Pseudospin XXZ phase diagram of the bipolaron lattice gas

Model and result

Consider bipolarons that move on a simple cubic lattice with N sites and z = 6 nearest neighbours per site. No site holds more than one bipolaron. With t_b > 0, V > 0 and each nearest-neighbour bond ⟨ij⟩ counted once,

H = −t_b Σ_⟨ij⟩ (b_i† b_j + b_j† b_i) + V Σ_⟨ij⟩ n_i n_j − μ Σ_i n_i.   (1)

The operators b_i commute on different sites, and (b_i†)² = 0. The average filling is n = ⟨n_i⟩, with 0 < n < 1.

The two states of a site form a spin 1/2, with spin up for an occupied site: b_i† = S_i⁺, b_i = S_i⁻, n_i = S_i^z + 1/2. The hopping term becomes S_i⁺S_j⁻ + S_i⁻S_j⁺ = 2(S_i^x S_j^x + S_i^y S_j^y). The repulsion contributes S_i^z S_j^z, a term linear in S^z and a constant. Hence

H = Σ_⟨ij⟩ [−J_xy (S_i^x S_j^x + S_i^y S_j^y) + J_z S_i^z S_j^z] − h Σ_i S_i^z + N(zV/8 − μ/2),   (2)

J_xy = 2t_b,  J_z = V,  h = μ − zV/2.

The magnetisation m = ⟨S^z⟩ = n − 1/2 measures the filling. A transverse moment ⟨S^x⟩ or ⟨S^y⟩ is the superfluid order parameter ⟨b⟩, and a magnetisation that alternates between the two sublattices is charge order. Throughout, J_z > J_xy.

The mean-field result has two parts.

(i) The normal state becomes unstable to superfluidity at

k_B T_c = z t_b (1 − 2n) / ln[(1 − n)/n],   (3)

with the limit z t_b/2 at n = 1/2. It becomes unstable to charge order at

k_B T_CO = z V n(1 − n).   (4)

On cooling at fixed n, the higher of the two temperatures is reached first.

(ii) At T = 0, charge order without superfluidity occurs at n = 1/2. A pure superfluid requires

|1 − 2n| ≥ √[(J_z − J_xy)/(J_z + J_xy)].   (5)

At fillings between these, both orders are present, as Derivation A shows.

Derivation A: variational free energy

The Gibbs–Bogoliubov inequality states that ⟨H⟩ − TS, evaluated with any trial density matrix, is an upper bound on the free energy. Take as trial a product of single-site density matrices. Each is fixed by its spin vector ⟨S_i⟩ of length r_i ≤ 1/2, and its entropy is k_B σ(r_i), where

σ(r) = −(1/2 + r) ln(1/2 + r) − (1/2 − r) ln(1/2 − r).

A1. Superfluid transition. Let all sites be equal, with transverse moment a and r² = a² + m². There are z/2 bonds per site. At fixed filling, and without constants, the free energy per site is

f = (z/2)[−J_xy a² + J_z m²] − k_B T σ(r)
  = (z/2)(J_xy + J_z) m² − (z/2) J_xy r² − k_B T σ(r),  r ≥ |m|.

Its derivative with respect to r is

∂f/∂r = 2k_B T artanh(2r) − z J_xy r.

The power series of artanh(2r)/r has positive coefficients, so this ratio grows with r. The quotient

(∂f/∂r)/r = 2k_B T artanh(2r)/r − z J_xy

therefore grows with r too, and for r > 0 it has the sign of the derivative. At r = 0 it is defined by its limit r → 0. If the quotient is non-negative at r = |m|, the minimum lies at r = |m|, where a = 0, and the state is normal. If it is negative there, the minimum lies at r > |m|, and the state is superfluid. The boundary is

k_B T_c = z J_xy |m| / [2 artanh(2|m|)].

Insert J_xy = 2t_b, 2|m| = |1 − 2n| and 2 artanh(1 − 2n) = ln[(1 − n)/n]. The numerator and the logarithm change sign together at n = 1/2, so the modulus can be dropped, and equation (3) follows. The minimising r moves away from |m| continuously, so within the uniform states the transition is continuous.

A2. Charge instability. In the normal state let the sublattice magnetisations be m + d and m − d. Then

f = (z/2) J_z (m² − d²) − (k_B T/2)[σ(m + d) + σ(m − d)].

Since σ″(m) = −1/(1/4 − m²), the curvature at d = 0 is

∂²f/∂d² = k_B T/(1/4 − m²) − z J_z.

It vanishes at k_B T = z J_z (1/4 − m²), and 1/4 − m² = n(1 − n) gives equation (4). Rotation symmetry about the z axis forbids a quadratic coupling between d and the transverse moments. The normal state is thus stable against small two-sublattice changes when T exceeds both T_c and T_CO.

A3. Ground state. At T = 0 the trial states are pure, with spins of length 1/2 at polar angles θ_i between 0 and π. Share the field term of each site equally among its z bonds. The energy is then a sum of bond energies ε, so no product state can have less than the minimum of ε on every bond. Since sin θ_A sin θ_B ≥ 0, equal azimuths minimise the hopping term. With w = 2h/z,

4ε = J_z cos θ_A cos θ_B − J_xy sin θ_A sin θ_B − w(cos θ_A + cos θ_B).

Define X = cos[(θ_A − θ_B)/2] and Y = cos[(θ_A + θ_B)/2]. The addition theorems give

cos θ_A cos θ_B = X² + Y² − 1,
sin θ_A sin θ_B = X² − Y²,
cos θ_A + cos θ_B = 2XY,

and the bond energy becomes a quadratic form:

4ε + J_z = (J_z − J_xy) X² − 2wXY + (J_z + J_xy) Y².   (6)

Here 0 ≤ X ≤ 1 and |Y| ≤ 1. The mean magnetisation is m = XY/2, so |1 − 2n| = |XY|. Take h ≥ 0; the case h < 0 follows from exchanging occupied and empty sites. For 0 ≤ w < J_z + J_xy the minimum over Y at given X lies at Y = wX/(J_z + J_xy), where

4ε + J_z = X² [J_z − J_xy − w²/(J_z + J_xy)].   (7)

The sign of the bracket changes at w² = J_z² − J_xy², that is, at

h_c = (z/2) √(J_z² − J_xy²).   (8)

For h < h_c the bracket is positive and the minimum is X = Y = 0. One sublattice then has θ = 0 and the other θ = π: the sites are alternately full and empty, and n = 1/2. This is charge order without a transverse moment.

For h > h_c the bracket is negative and the minimum is X = 1. The two angles are equal, and

|1 − 2n| = w/(J_z + J_xy).   (9)

This is the uniform superfluid. As h decreases to h_c, the right-hand side falls to √[(J_z − J_xy)/(J_z + J_xy)], which is the bound (5). As w rises to J_z + J_xy, the lattice fills.

At h = h_c the bracket is zero, and all X from 0 to 1 give the same energy, with

|1 − 2n| = X² √[(J_z − J_xy)/(J_z + J_xy)].

These states supply the fillings between n = 1/2 and the bound. For 0 < X < 1 their sublattices have different fillings and nonzero transverse moments, so charge order and superfluidity coexist on the same sites. A macroscopic separation into the charge-ordered state and the superfluid at the bound has the same energy per site when the interface energy is left out. Since the simple cubic lattice is bipartite, each of these minima can be realised on every bond at once.

Derivation B: response and equations of motion

This route compares no energies of competing states. It asks when a given state ceases to withstand small disturbances. The Heisenberg equation for one spin, with each neighbouring spin replaced by its average, reads

ħ dS_i/dt = S_i × B_i,
B_i = Σ_j (J_xy S_j^x, J_xy S_j^y, −J_z S_j^z) + (0, 0, h),   (10)

where j runs over the neighbours of i and S now denotes averages. For a disturbance with wavevector k, the sum over neighbours gives the factor zγ_k. With lattice constant a_L,

γ_k = (cos k_x a_L + cos k_y a_L + cos k_z a_L)/3,

which lies between 1 at k = 0 and −1 at Q = (π, π, π)/a_L.

B1. Response of the normal state. Here the average spin is (0, 0, m) in a field B_z = h − zJ_z m. Thermal equilibrium of a single spin requires m = (1/2) tanh(B_z/2k_B T), or B_z = 2k_B T artanh(2m).

Add a weak static field η along x with wavevector k. In a stationary state the spin is parallel to its total field, so B_z S^x = m(zJ_xy γ_k S^x + η). This gives

S^x/η = 1 / [2k_B T artanh(2m)/m − zJ_xy γ_k].   (11)

Next add a weak static field δh along z. The single-spin response is ∂m/∂B_z = (1/4 − m²)/k_B T, and the neighbours change the field by −zJ_z γ_k δm. Therefore

δm/δh = 1 / [k_B T/(1/4 − m²) + zJ_z γ_k].   (12)

A stable equilibrium state has a positive static response. On cooling at fixed m, the denominator of (11) first reaches zero for γ_k = 1, at 2k_B T artanh(2m)/m = zJ_xy. With m = n − 1/2 this is equation (3), and the order that sets in is a uniform superfluid. The denominator of (12) first reaches zero for γ_k = −1, at k_B T = zJ_z n(1 − n). This is equation (4), and the order alternates from site to site.

B2. Oscillations of the superfluid at T = 0. Let the uniform spin be (a, 0, m) with a² + m² = 1/4 and a > 0. It is stationary when parallel to its field (zJ_xy a, 0, h − zJ_z m), which requires

h = z(J_xy + J_z) m.   (13)

For a small deviation (u, v, w′) with wavevector k, the linear part of (10) is

ħ du/dt = zJ_xy m(1 − γ_k) v,
ħ dv/dt = −zJ_xy m(1 − γ_k) u + za(J_xy + γ_k J_z) w′,
ħ dw′/dt = −zJ_xy a(1 − γ_k) v.

Differentiating the second equation and inserting the other two gives the oscillation frequency ω_k:

(ħω_k)² = z² J_xy (1 − γ_k) [J_xy m²(1 − γ_k) + a²(J_xy + γ_k J_z)].   (14)

With a² = 1/4 − m², the square bracket equals J_xy/4 + γ_k[J_z/4 − (J_z + J_xy)m²], which is linear in γ_k. At γ_k = 1 it is (J_z + J_xy)a² > 0, so it can become negative only if it does so at γ_k = −1, where its value is

(J_z + J_xy) m² − (J_z − J_xy)/4.

All frequencies are real when 4m² ≥ (J_z − J_xy)/(J_z + J_xy), which is the bound (5). Below it, ω_Q is imaginary, and a disturbance that alternates from site to site grows. Inserting the limiting m into (13) gives |h| = (z/2)√(J_z² − J_xy²) = h_c.

B3. Excitations of the charge-ordered state at T = 0. Let m = 1/2 on sublattice A and −1/2 on sublattice B, so n = 1/2. With S⁻ = S^x − iS^y, equation (10) becomes

iħ dS_A⁻/dt = −(zJ_z/2 + h) S_A⁻ + (zJ_xy γ_k/2) S_B⁻,
iħ dS_B⁻/dt = −(zJ_xy γ_k/2) S_A⁻ + (zJ_z/2 − h) S_B⁻.

The eigenvalues of this pair are −h ± (z/2)√(J_z² − J_xy² γ_k²). The upper one is the energy for adding a bipolaron. The lower one, with its sign reversed, is the energy for removing one. The two excitation energies are thus

E_k = (z/2)√(J_z² − J_xy² γ_k²) ∓ h.   (15)

Their minimum over k lies at γ_k² = 1, and both stay positive for |h| < h_c. The charge-ordered state loses stability at the same field as the superfluid. The stable states on the two sides of h_c have n = 1/2 and a filling that obeys (5), as part (ii) states for charge order without superfluidity and for the pure superfluid.

The case J_z/J_xy = 2

Here V = 4t_b, and the bound (5) is |1 − 2n| ≥ 1/√3 = 0.577. The pure superfluid ground state occupies 0 < n ≤ 0.211 and 0.789 ≤ n < 1.

To locate the filling at which T_c = T_CO, set y = |1 − 2n|. Equations (3) and (4) give

(1 − y²) artanh(y)/y = J_xy/J_z.

The left-hand side has the series 1 − Σ_{l≥1} 2y^{2l}/(4l² − 1), so it falls steadily from 1 at y = 0 to 0 at y = 1, and there is one solution. For J_xy/J_z = 1/2 it is y = 0.796, or n = 0.102 on the dilute side, with k_B T = 2.19 t_b.

Two fillings show the consequence. At n = 0.05, k_B T_c = 1.83 t_b exceeds k_B T_CO = 1.14 t_b, and the normal state first becomes unstable to superfluidity. For an assumed hopping t_b = 5 meV, this model has T_c = 106 K. At n = 0.15, k_B T_c = 2.42 t_b lies below k_B T_CO = 3.06 t_b, and the first instability on cooling is towards charge order. Yet this filling satisfies (5), so its ground state is a pure superfluid. The first instability of the normal state therefore does not determine the order at T = 0.

At which fillings does the normal state first become unstable to charge order on cooling, although the ground state is a pure superfluid? The plot shows the instability temperatures (3) and (4) against filling on the dilute side, for J_z/J_xy = 2 and z = 6, with the bound (5) as a vertical line. The fillings in question lie between the crossing of the curves at n = 0.102 and the bound at n = 0.211, where T_CO is above T_c.

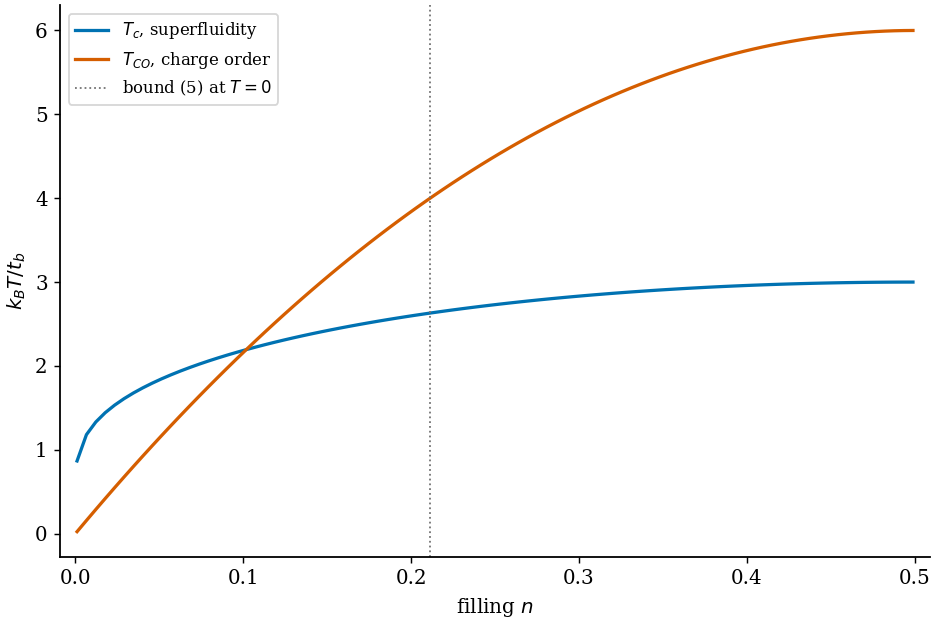

What each route assumes

Both routes start from Hamiltonian (1), with one bipolaron at most per site, nearest-neighbour hopping and nearest-neighbour repulsion. Both neglect correlations between the fluctuations of different sites, so their agreement checks the algebra and the logic but does not test this shared premise.

Derivation A assumes a product density matrix. At T = 0 it compares all product states, whatever their spatial pattern, and so finds the lowest one and the coexistence at intermediate filling. At T > 0 it minimises over uniform states and tests the normal state against small two-sublattice changes.

Derivation B assumes that each neighbour acts through its average spin, and that disturbances are small. In the normal state it further assumes single-spin thermal equilibrium; in the ordered states it assumes T = 0 and spins of length 1/2. It tests all wavevectors, but it examines states chosen in advance and does not determine the state at intermediate filling. At T = 0 the stability limits of the two chosen states coincide at h_c, which is why this local analysis reproduces the boundary found from the global minimum.